Lamé stress field of a long via: limits and scaling

**Premises and dimensional analysis**

A circular via of radius a is perfectly bonded to silicon. Both solids are linear, isotropic and elastic, strains are small, and the body is free of stress before a uniform temperature change ΔT. The expansion coefficients α_via and α_Si are constant over that change. Displacements are measured from the free thermal expansion of silicon, so the silicon has no stress-free strain and the via has the isotropic misfit strain

e = (α_via − α_Si) ΔT.

Tension is positive. Cooling a via with the larger expansion coefficient gives e < 0.

In the midplane of a via of length L inside silicon of outer radius b, a stress σ can depend on r, a, b, L, the Young's moduli E of silicon and E_v of the via, the Poisson ratios ν and ν_v, and e. Division by one modulus and one length leaves

σ/E = F(r/a, b/a, L/a, E_v/E, ν, ν_v, e).

Linearity makes F proportional to e. At fixed ratios the stress is therefore independent of the absolute size, and it reverses sign with ΔT. The reference case has b → ∞, L → ∞, equal elastic constants and zero total axial strain (plane strain).

**Reference solution**

Radial equilibrium, u″ + u′/r − u/r² = 0, has the solutions r and 1/r. Regularity on the axis, decay at infinity and continuity at r = a give u = c r in the via and u = c a²/r in the silicon. Hooke's law then gives

silicon: σ_r = −σ_θ = −[E/(1 + ν)] c a²/r², σ_z = 0,
via: σ_r = σ_θ = E [c − (1 + ν)e]/[(1 + ν)(1 − 2ν)].

Equal radial stress at r = a requires c − (1 + ν)e = −(1 − 2ν)c, hence c = (1 + ν)e/[2(1 − ν)]. With

S = E e/[2(1 − ν)],

the field is

silicon: σ_r = −S(a/r)², σ_θ = +S(a/r)², σ_z = 0,
via: σ_r = σ_θ = −S, σ_z = −2νS − E e = −2S.

For e < 0 the via is in tension along all three axes. The silicon beside it is in radial tension and hoop compression.

**Distance from the wall**

Let x = r − a. The decay factor (a/r)² = (1 + x/a)⁻² has the limits

x ≪ a: 1 − 2x/a + …,
x ≫ a: (a/x)² (1 − 2a/x + …).

The leading forms 1 and (a/x)² meet at x = a, or r = 2a. There the stress is one quarter of its wall value.

**Poisson ratio**

At fixed E and e, for 0 ≤ ν < 1/2,

ν → 0: S = (E e/2)(1 + ν + …),
ν = 1/2 − δ, δ → 0: S = E e(1 − 2δ + …).

S doubles between the two ends and reaches the midpoint, 3E e/4, at ν = 1/3. It stays finite in the incompressible limit because c → 3e/2. The cross-section then changes its area by the fraction 2c = 3e, which accommodates the whole volume misfit.

**Stiffness ratio**

Let the via now have its own constants, with shear modulus μ_v, bulk modulus B_v and plane-strain bulk modulus k_v = B_v + μ_v/3 = μ_v/(1 − 2ν_v). The silicon has shear modulus μ_s = E/[2(1 + ν)]. The displacement forms remain, and the radial stress in the via becomes 2k_v c − 3B_v e. Setting it equal to −2μ_s c gives

c = 3B_v e/[2(k_v + μ_s)].

Let p = 2μ_s c be the amplitude that replaces S in the silicon. Since 3B_v = 2(1 + ν_v)k_v,

p = 2(1 + ν_v) μ_s e/(1 + q), q = μ_s/k_v.

The via carries σ_r = σ_θ = −p and σ_z = −2ν_v p − E_v e. The limits are

q ≪ 1, compliant silicon: p = 2(1 + ν_v) μ_s e(1 − q + …),
q ≫ 1, rigid silicon: p = 3B_v e(1 − 1/q + …).

In the first limit the silicon's shear modulus sets the wall stress, and in the second the via's bulk modulus does. The leading forms meet at q = 1, where p is half its rigid-silicon value. Equal constants correspond to q = 1 − 2ν and return p = S. The silicon's Poisson ratio enters p through μ_s alone, because the strain in the silicon has zero trace.

**Outer radius of the silicon**

Return to equal constants and let the silicon end at a free surface r = b, with no net axial force and the ends far away. Define f = a²/b². The reference field leaves a traction −Sf at r = b and an axial force −2Sπa². A uniform in-plane stress +Sf and a uniform axial stress +2Sf remove both. Equal constants make this uniform addition compatible across the wall, so that

via: σ_r = σ_θ = −S(1 − f), σ_z = −2S(1 − f),
silicon: σ_r = −S(a²/r² − f), σ_θ = S(a²/r² + f), σ_z = 2Sf.

The common axial strain is now e f. For b ≫ a, the relative correction to the via stress is −a²/b². For a thin silicon wall of thickness t = b − a ≪ a, f = 1 − 2t/a + …, and the leading results are

via: σ_r = −2S t/a,
silicon at r = a: σ_θ = 2S(1 − t/a), σ_z = 2S(1 − 2t/a).

As t/a → 0, the via stress tends to zero, while the wall approaches the equibiaxial stress 2S = E e/(1 − ν). The via stress is half its reference value at f = 1/2, or b = √2 a.

**Length**

Keep equal constants, and bury a via of length L = 2H in unbounded silicon. Write the displacement as u = ∇φ. Equilibrium holds if ∇²φ = K in the via and zero outside, with K = (1 + ν)e/(1 − ν). The stress is then

σ_ij = 2μ_s(∂_i∂_jφ − δ_ij∇²φ), with 2μ_s K = 2S.

Thus φ is the Newtonian potential of a uniform cylinder. A disc of thickness dw at axial distance w contributes (K/2)[1 − w/√(w² + a²)]dw to |∂φ/∂z| on the axis. At height z, the material below and above contributes with opposite signs:

∂φ/∂z = (K/2) ∫ from H − z to H + z of [1 − w/√(w² + a²)] dw.

Differentiation at z = 0 gives ∂²φ/∂z² = K(1 − g), with g = H/√(H² + a²). The two transverse second derivatives are equal by symmetry and sum to Kg. At the centre,

σ_z = −2S g, σ_r = σ_θ = −S(2 − g).

The limits are

H ≫ a: σ_z = −2S[1 − a²/(2H²) + …], σ_r = −S[1 + a²/(2H²) + …],
H ≪ a: σ_z = −2S H/a + …, σ_r = −2S[1 − H/(2a) + …].

A long via gives the Lamé field, and a flat one gives the equibiaxial stress of a thin layer. The leading forms of g, 1 and H/a, meet at H = a, where the length equals the diameter.

How long must a via be for its centre to carry the Lamé stresses? The plot shows the axial and in-plane stresses there, divided by −S, against H/a for equal constants and unbounded silicon. As the via lengthens, the axial stress rises towards 2 and the in-plane stress falls towards 1; at H = 5a each differs from its Lamé value by 1.9%.

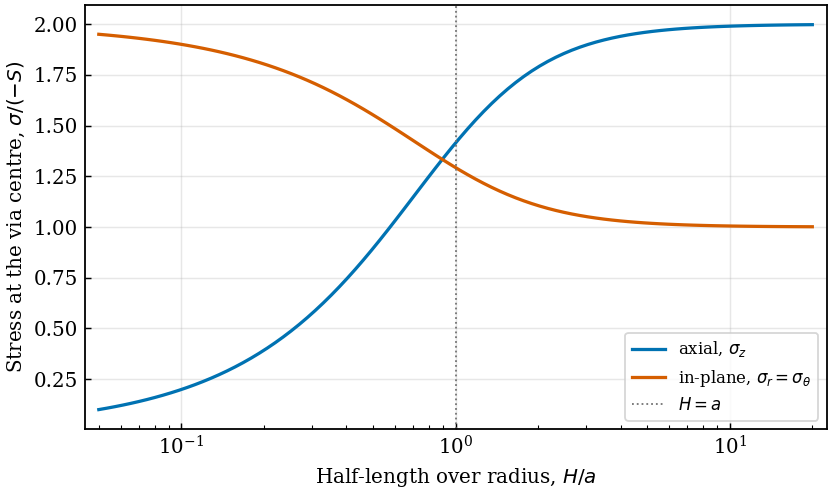

**Temperature change and stressed zone**

Let a stress limit σ_c bound the region of silicon where |σ_θ − σ_r| = 2|p|(a/r)² exceeds σ_c. In the unbounded, long-via geometry its radius is

r_c = a √(2|p|/σ_c) = a √(|ΔT|/ΔT_c),

where ΔT_c is the magnitude of temperature change at which 2|p| = σ_c. Below ΔT_c no such region exists. With y = |ΔT|/ΔT_c − 1, the width of the zone is

y ≪ 1: r_c − a = (a y/2)(1 − y/4 + …),
y ≫ 1: r_c − a = a√y(1 − 1/√y + …).

The leading forms meet at y = 4, or |ΔT| = 5ΔT_c.

**Absolute size**

A length scale enters when the wall has a separation energy Γ per area. In the long-via geometry, the elastic energy per length is −(e/2)(σ_r + σ_θ + σ_z)πa², evaluated with the via stresses. For e < 0, let a separation front advance steadily along the wall and leave a via that has shrunk away and slides without friction. All this energy is released. Division by the perimeter 2πa gives

G = (a e/2)[(1 + ν_v)p + E_v e/2],

which reduces to G = S e a for equal constants. Since G is proportional to a, the crossover radius is a* = aΓ/G. For a < a* the released energy is less than the separation energy, and for a > a* it exceeds it.

**Tungsten via cooled from vapour deposition**

The via has a diameter of 1 µm. It is taken as stress-free at the deposition temperature of 673 K and is cooled to 293 K. The compiled expansion coefficient of tungsten is 4.5 ppm/K at 293 K (Kaye and Laby Online, NPL). The model silicon has an assumed expansion coefficient of 2.6 ppm/K, an assumed Young's modulus of 160 GPa and an assumed Poisson ratio of 0.25. The misfit strain is e = −7.22 × 10⁻⁴.

The compiled room-temperature stiffnesses of tungsten (Blaschke) are C11 = 522.39 GPa, C12 = 204.37 GPa and C44 = 160.58 GPa. They are held constant over the cooling. For a polycrystal with equal strain in all grains, B_v = (C11 + 2C12)/3 and μ_v = (C11 − C12 + 3C44)/5. These give E_v = 410 GPa, ν_v = 0.280 and k_v = 364 GPa.

The table compares equal constants, with the silicon values in both solids, and separate constants, with the tungsten values in the via. Stresses are in MPa.

| Stress | Equal constants | Separate constants |
|---|---|---|
| Via, σ_r = σ_θ | 77.0 | 101 |
| Via, σ_z | 154 | 352 |
| Silicon at r = a, σ_θ | −77.0 | −101 |
| Silicon at r = 2a, σ_θ | −19.3 | −25.1 |

The stiffness ratio is q = 0.176, on the compliant-silicon side of the crossover. Replacing the via's constants by those of tungsten multiplies the wall stress by 1.31.

For a via length of 10 µm, the equal-constants model gives a leading relative length correction a²/(2H²) = 0.00500. For a silicon outer radius of 2.5 µm, the separate outer-radius model gives f = 0.0400. Both geometries lie on the Lamé side of their crossovers.

With separate constants and an assumed stress limit σ_c = 50 MPa, the onset is ΔT_c = 94.4 K and the stressed zone reaches r_c = 1.00 µm. The cooling lies above the onset and below 5ΔT_c. With an assumed separation energy Γ = 1 J/m², the released energy is G = 0.0499 J/m² and the crossover radius is a* = 10.0 µm. The via radius is below a*, so steady separation is energetically excluded in this model.